# Holding voltage of a grounded-gate NMOS: which gain to use

A grounded-gate NMOS in snapback carries a discharge through its parasitic npn transistor: the drain is the collector, the body is the base and the source is the emitter. The voltage that holds this state depends on the gain at the current being carried. **The first calculation below uses the low-current gain instead, and it is wrong.**

## Model and conventions

Gate, source and body contact are grounded. The state is steady, isothermal and uniform across the device width, with no channel or tunnelling current. All currents are magnitudes.

An electron current $I_C$ reaches the drain–body junction, which is reverse biased by a voltage $V$. Avalanche multiplication raises it to the drain current $I_D=MI_C$ and sends a hole current $(M-1)I_C$ into the body. We take Miller's form, with constant breakdown voltage $BV$ and exponent $n$:

$$M=\frac{1}{1-(V/BV)^n},\qquad 0\le V<BV. \tag{1}$$

The source junction, forward biased by $V_{BE}\gg V_T=k_BT/q$, consumes the hole current

$$I_B=\frac{I_S}{\beta_0}\,e^{V_{BE}/V_T}. \tag{2}$$

Here $I_S$ is the saturation current of the npn. The gain is $\beta=I_C/I_B$, and $\beta_0$ is its low-current value. The body resistance $R_B$ is taken as infinite until the last section, so no holes leave through the body contact.

The **holding voltage** $V_h$ is here the junction voltage $V$ that sustains bipolar action at a stated drain current. With a resistance $R_D$ in series with the drain, the terminal voltage is

$$V_{DS}=V_h+V_{BE}+I_DR_D. \tag{3}$$

The example is a model short-channel NMOS for a 1.2 V supply, carrying 1 A at 300 K. Its assumed parameters are $\beta_0$ = 2, $BV$ = 5 V, $n$ = 3, $I_S$ = 1.0 × 10⁻¹⁷ A and $R_D$ = 0.5 Ω. The circuit it protects tolerates an assumed 5.5 V.

## The wrong attempt

**Step 1.** The avalanche must supply the holes that the source junction consumes, so $(M-1)I_C=I_B$, or

$$\beta(M-1)=1. \tag{4}$$

**Step 2.** Then $M=1+1/\beta$, and Eq. (1) gives $(V_h/BV)^n=1-1/M=1/(1+\beta)$:

$$V_h=BV\,(1+\beta)^{-1/n}. \tag{5}$$

The hole balance also gives $I_D=I_C+I_B$. With Eq. (2),

$$I_C=\frac{\beta I_D}{1+\beta},\qquad I_B=\frac{I_D}{1+\beta},\qquad V_{BE}=V_T\ln\frac{\beta_0I_D}{(1+\beta)I_S}. \tag{6}$$

**Step 3.** The gain of the transistor is known, so put $\beta=\beta_0$.

**Wrong answer.** The holding voltage is 3.47 V and the terminal voltage is 4.97 V. The clamp appears to pass, with 0.53 V to spare.

## The symptom

The attempt's $V_h$ contains no current: it is the same for a small test current as for the full discharge. To check it, put its operating point back into the transistor equations and count the holes.

For that we need the electron current. In Gummel's charge-control relation, $I_C$ is inversely proportional to the hole charge in the base. Neutrality requires one added hole for each electron in transit, so that charge is $Q_0+\tau I_C$. We take the low-current charge $Q_0$ and the transit time $\tau$ as constants. Then

$$I_C=\frac{I_S\,e^{V_{BE}/V_T}}{1+I_C/I_K},\qquad I_K=\frac{Q_0}{\tau}. \tag{7}$$

Dividing by Eq. (2) gives

$$\beta=\frac{\beta_0}{1+I_C/I_K}. \tag{8}$$

The gain has halved at the knee current $I_K$, for which we assume 50 mA.

The attempt has $M$ = 1.50 and $I_C$ = 0.667 A, which is 13.3 times the knee current. At that current Eq. (8) gives a gain of 0.140. The source junction therefore needs 4.78 A of holes, while the avalanche supplies 0.333 A.

The ratio of supply to need is the loop gain $\beta(M-1)$. It comes out as 0.0698, where Eq. (4) demands 1. **The claimed operating point generates less than a tenth of the holes it needs, so it cannot sustain itself.**

## The faulty line

The fault is Step 3, $\beta=\beta_0$. Steps 1 and 2 use $\beta$ as the ratio $I_C/I_B$ at the operating point, and they hold whether or not that ratio depends on current. By Eq. (8), replacing it with $\beta_0$ requires $I_C\ll I_K$, a condition that the attempt's own current violates.

## The mended derivation

Keep Eqs. (4) to (6) and solve for the gain together with the current. The current in Eq. (8) is $I_C$, the current before multiplication, so it has to be expressed through the imposed $I_D$.

Define $j=I_D/I_K$. Equation (8) gives $I_C/I_K=\beta_0/\beta-1$, and Eq. (6) gives $I_D=I_C(1+1/\beta)$. Hence

$$j=\left(\frac{\beta_0}{\beta}-1\right)\left(1+\frac{1}{\beta}\right). \tag{9}$$

Multiplying by $\beta^2$ and collecting terms,

$$(1+j)\beta^2-(\beta_0-1)\beta-\beta_0=0.$$

The product of the roots is negative, so one root is positive. That root is the gain, and Eq. (5) turns it into the holding voltage:

$$\boxed{\;\beta(j)=\frac{\beta_0-1+\sqrt{(\beta_0+1)^2+4\beta_0\,j}}{2(1+j)},\qquad V_h=BV\,\bigl[1+\beta(j)\bigr]^{-1/n}\;} \tag{10}$$

Both factors in Eq. (9) grow as $\beta$ falls from $\beta_0$, so the gain falls and $V_h$ rises steadily with current. As $j\to0$, the gain tends to $\beta_0$ and the attempt's formula is recovered. As $j\to\infty$, the gain tends to zero and $V_h$ approaches $BV$.

In the example $j$ = 20, which gives $\beta$ = 0.333 and $I_C$ = 0.250 A. The avalanche now supplies 0.750 A of holes and the source junction consumes 0.750 A, so the balance closes.

## The size of the error

For the model device at 1 A:

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Gain $\beta$ | 2 | 0.333 |
| Multiplication $M$ | 1.50 | 4 |
| $V_h$ (V) | 3.47 | 4.54 |
| $V_{BE}$ (V) | 1.00 | 1.02 |
| $V_{DS}$ (V) | 4.97 | 6.07 |
| Margin to the limit (V) | 0.53 | −0.57 |

The attempt puts the holding voltage too low by 1.08 V. As a fraction of the mended value, the shortfall is

$$\frac{V_h-V_h^{\text{wrong}}}{V_h}=1-\left(\frac{1+\beta}{1+\beta_0}\right)^{1/n}. \tag{11}$$

This is 12.6 % at 0.1 A, 23.7 % at 1 A and 25.6 % at 2 A. It tends to 30.7 % as the gain tends to zero.

The error reverses the design verdict: the clamp that appeared to pass exceeds the 5.5 V limit. Solving Eq. (3) for the current at which that limit is reached gives 2.03 A with the wrong gain and 0.372 A with Eq. (10). The attempt overstates the usable current by a factor of 5.4.

At what current does the low-current gain begin to mislead? The plot shows $V_h$ and $V_{DS}$ against $I_D$ for the model device ($\beta_0$ = 2, $BV$ = 5 V, $n$ = 3, $R_D$ = 0.5 Ω), with the gain of Eq. (10) and with $\beta=\beta_0$. The two calculations agree well below the knee current of 50 mA, but around it the mended $V_h$ climbs toward $BV$ while the attempt's stays flat, so the mended $V_{DS}$ crosses the 5.5 V limit at a much smaller current.

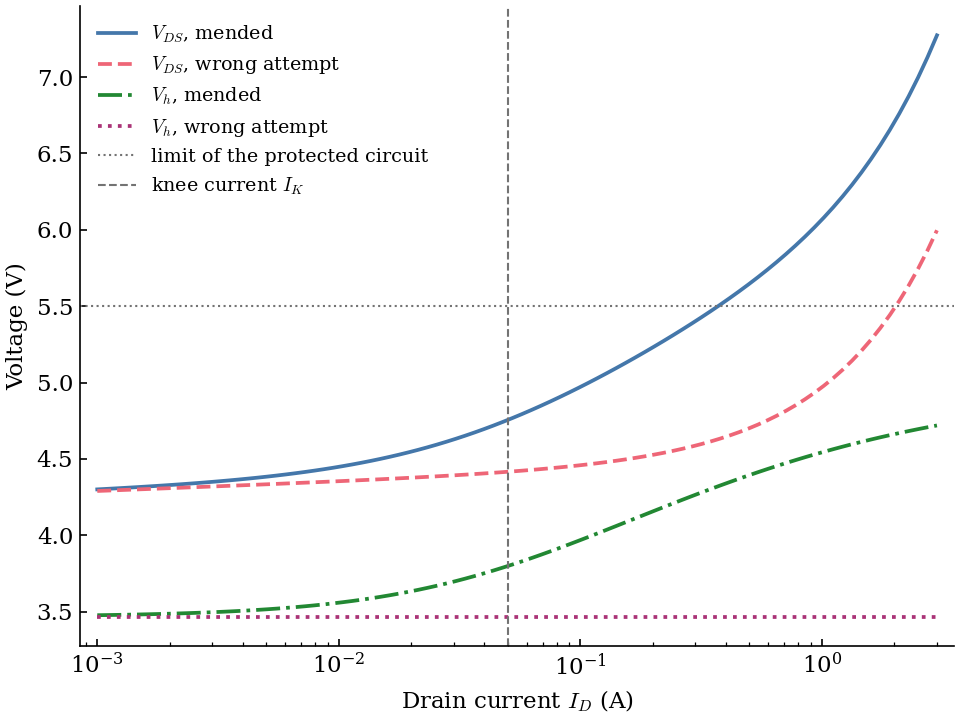

## A finite body resistance

A finite $R_B$ draws off a hole current $V_{BE}/R_B$, so the balance becomes

$$I_D=I_C+I_B+\frac{V_{BE}}{R_B},\qquad V_h=BV\left(1-\frac{I_C}{I_D}\right)^{1/n}. \tag{12}$$

The second relation is Eq. (1) with $M=I_D/I_C$. For an assumed $R_B$ = 200 Ω, solving Eq. (12) with Eqs. (2) and (7) at 1 A gives a shunt current of 5.1 mA. It raises $V_h$ by 1.6 mV, less than a hundredth of the error made in Step 3.

With the shunt, the avalanche must supply more than $I_B$, so $M-1>1/\beta>1/\beta_0$. The attempt's value $BV(1+\beta_0)^{-1/n}$ is therefore a lower bound on the holding voltage at any current in this model. That bound exceeds 1.2 V, so the supply cannot keep the model device in snapback after the discharge. Checking the clamp against the limit of the protected circuit requires the voltage at the discharge current, and hence the gain at that current.